**Conventions.** Units are SI, with $e>0$, pair charge $q=-2e$ and $\Phi_0=h/2e$. A gauge function $\chi$ changes $\mathbf A\to\mathbf A+\nabla\chi$, $\phi\to\phi-\partial_t\chi$ and the electron operators $c_j\to c_je^{-ie\chi_j/\hbar}$. The phase $\theta_j$ of the pair amplitude in superconducting bank $j$ therefore shifts by $-2e\chi_j/\hbar$. For a fixed path across the barrier, define

$$p=\frac e\hbar\int_1^2\mathbf A\cdot d\mathbf l,\qquad \gamma=\theta_2-\theta_1-\frac q\hbar\int_1^2\mathbf A\cdot d\mathbf l=\theta_2-\theta_1+2p .$$

The shift of $2p$ cancels that of $\theta_2-\theta_1$.

**Two sites suffice.** Represent each bank by one spin-degenerate level held at its electrochemical potential $\mu_j=\mu_j^{c}-e\phi_j$, whose chemical part $\mu_j^c$ is gauge invariant. The bank imposes a pair potential $\Delta e^{i\theta_j}$, and electrons hop with amplitude $w$, where $0<w<\Delta$:

$$H=\sum_j\left[\mu_jN_j+\left(\Delta e^{i\theta_j}c^\dagger_{j\uparrow}c^\dagger_{j\downarrow}+\text{h.c.}\right)\right]+H_w,$$

$$H_w=-w\sum_\sigma\left(e^{-ip}c^\dagger_{2\sigma}c_{1\sigma}+\text{h.c.}\right).$$

Here $N_j$ counts the electrons on site $j$. Count electric current as positive from 2 to 1, so that electrons hop into site 2:

$$\hat I=\frac{ie}{\hbar}[H_w,N_2]=\frac e\hbar\frac{\partial H}{\partial p}.$$

**Which voltage enters.** Assume each bank stays in internal equilibrium, so its state is stationary under its Hamiltonian minus $\mu_j$ times its electron number. The pair amplitude removes two electrons, hence $\hbar\dot\theta_j=-2\mu_j$. Differentiating $\gamma$ gives

$$\dot\gamma=\frac{2e}{\hbar}\,V,$$

$$V=\frac{\mu_1-\mu_2}{e}+\frac{d}{dt}\int_1^2\mathbf A\cdot d\mathbf l=\frac{\mu_1^c-\mu_2^c}{e}-\int_1^2\mathbf E\cdot d\mathbf l .$$

The last form uses $\mathbf E=-\nabla\phi-\partial_t\mathbf A$ and is gauge invariant. Where $\mathbf A$ is static, $eV=\mu_1-\mu_2$; otherwise the electrochemical potential difference has to be completed by the inductive term. At $V=$ 0.01 mV, $\gamma$ turns at a frequency $V/\Phi_0=$ 4.84 GHz.

**Where the separate phases go.** Substitute $c_{j\sigma}=e^{i\theta_j/2}f_{j\sigma}$. This time-dependent rotation adds $\hbar\dot\theta_j/2=-\mu_j$ to each level and so cancels its energy. In the basis $(f_{1\uparrow},f^\dagger_{1\downarrow},f_{2\uparrow},f^\dagger_{2\downarrow})$ the Bogoliubov–de Gennes matrix becomes

$$M=\begin{pmatrix}0&\Delta&-we^{i\gamma/2}&0\\ \Delta&0&0&we^{-i\gamma/2}\\ -we^{-i\gamma/2}&0&0&\Delta\\ 0&we^{i\gamma/2}&\Delta&0\end{pmatrix}.$$

The current matrix is $(2e/\hbar)\,\partial M/\partial\gamma$. For a given initial state of the $f$ fermions, the function $\gamma(t)$ thus fixes the current to all orders in $w$.

**The closed form.** The characteristic equation and its positive roots are

$$(E^2-\Delta^2-w^2)^2=4\Delta^2w^2\sin^2\frac\gamma2,\qquad E_\pm=\sqrt{\Delta^2+w^2\pm2\Delta w\sin\frac\gamma2}.$$

Since $E_\pm\ge\Delta-w>0$, no level crosses zero. At zero temperature and fixed $\gamma$ the two negative levels are filled, giving the energy

$$U=-E_+-E_-=-\sqrt{2(\Delta^2+w^2+R)},$$

$$R=E_+E_-=\sqrt{\Delta^4+w^4+2\Delta^2w^2\cos\gamma}.$$

By the Hellmann–Feynman theorem,

$$I(\gamma)=\frac{2e}{\hbar}\frac{dU}{d\gamma}=\frac{2e}{\hbar}\,\frac{\Delta^2w^2\sin\gamma}{R\,|U|}.$$

This has period $2\pi$, although $M$ contains $\gamma/2$. To order $w^2$ it is $I_c\sin\gamma$ with $I_c=ew^2/\hbar\Delta$. The assumed model values $\Delta=$ 0.6 meV and $w=$ 0.2 meV give $I_c=$ 16.2 nA.

Compared with $I_c\sin\gamma$, the closed form differs little at these values, where $w=\Delta/3$, but is visibly skewed at $w=2\Delta/3$ and $9\Delta/10$. The plot shows one period at fixed $\Delta=$ 0.6 meV, with each current divided by its own $I_c=ew^2/\hbar\Delta$. As $w$ grows, the extrema move toward $\gamma=\pi$ and the current passes through zero there more steeply, while the period stays $2\pi$.

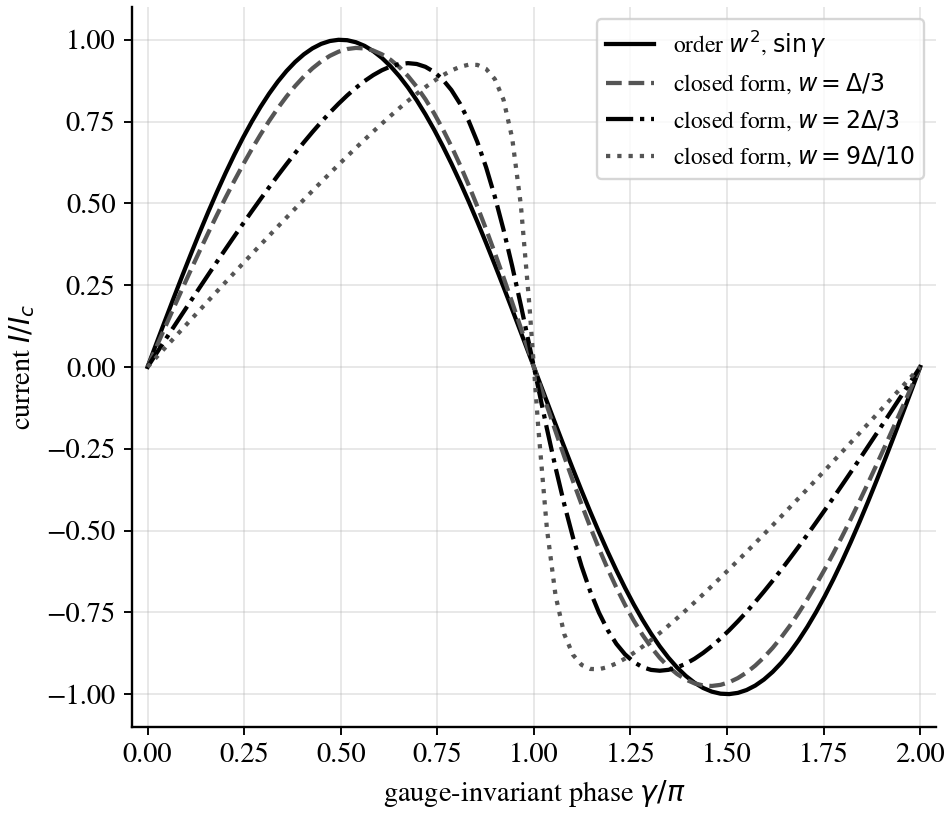

**The sign in the ring.** Join the banks by a ring. "Thick" means that it contains a path from 1 to 2 along which the supercurrent, proportional to $\nabla\theta+(2e/\hbar)\mathbf A$, vanishes. As the pair amplitude is single valued,

$$\theta_2-\theta_1+\frac{2e}{\hbar}\int_{1,\,\text{ring}}^{2}\mathbf A\cdot d\mathbf l=2\pi n$$

with integer $n$. Orient the loop along positive current: from 1 to 2 through the ring, and back through the barrier. The total enclosed flux $\Phi$ is then the ring integral minus the barrier integral, so

$$\gamma=2\pi n-2\pi\frac{\Phi}{\Phi_0}.$$

Reversing the orientation reverses the sign of the flux term. At $\Phi=\Phi_0/4$ the closed form gives $I=$ −15.7 nA, a current that opposes the flux.

**Why $d+2\lambda$ appears.** Take a model metal/oxide/metal overlap junction with oxide in $|y|<d/2$ and bank 2 at $y>d/2$. Treat the banks as London half-spaces of penetration depth $\lambda$, and omit the tunnel current from their current distribution. A parallel field $B_z(y)$ equals $B$ in the oxide and $Be^{-(|y|-d/2)/\lambda}$ in the banks.

In gauge I, $A_x=-\int_0^yB_z\,dy'$ and $A_y=0$, so each $\theta_j$ is independent of $y$. Deep in banks 2 and 1, $A_x\to\mp B(d/2+\lambda)$ and the current vanishes. Hence $\partial_x\theta_2=-\partial_x\theta_1=(2e/\hbar)B(d/2+\lambda)$, and with $p=0$,

$$\frac{d\gamma}{dx}=\frac{2\pi B(d+2\lambda)}{\Phi_0}.$$

Gauge II follows from $\chi=x\int_0^yB_z\,dy'$ and has $A_x=0$, $A_y=xB_z$. For sites on the two oxide faces and $\gamma(0)=0$, it splits the same $\gamma$ into $\theta_2-\theta_1=4\pi B\lambda x/\Phi_0$ and $2p=2\pi Bdx/\Phi_0$.

Assume $d=$ 2 nm and $\lambda=$ 40 nm, and place the two-site link at $x=$ 5 µm in a field of 1 mT. Diagonalising the unrotated $H$ with $\mu_1=\mu_2=0$ in each gauge gives, with angles in radians:

| Gauge | $\theta_2-\theta_1$ | $2p$ | $\gamma$ | $I$ (nA) |
|---|---|---|---|---|
| I | 1.2458 | 0 | 1.2458 | 14.24 |
| II | 1.2154 | 0.0304 | 1.2458 | 14.24 |

The closed form gives 14.24 nA.

For $B\ne0$, independent identical links spread uniformly over $0<x<L$ carry a mean current per link of $[U(\gamma(L))-U(\gamma(0))]/[B(d+2\lambda)L]$. It vanishes for every $\gamma(0)$ when $B(d+2\lambda)L=\Phi_0$. For an assumed $L=$ 10 µm, this field is 2.52 mT.

**What carries over.** The rotation to $f$ works for any number of levels per bank, provided each bank has one phase and one electrochemical potential and all hopping paths share one $p$. It leaves each level's energy measured from $\mu_j$ on the diagonal of $M$. If these energies, the pairing strengths and the hopping amplitudes stay fixed, $\gamma(t)$ again fixes the current for a given initial state of the $f$ fermions. The voltage and ring relations were derived without $w$ or $\Delta$, from bank equilibrium and a current-free path respectively. The shape of $I(\gamma)$ and the value of $I_c$ belong to the two-site model.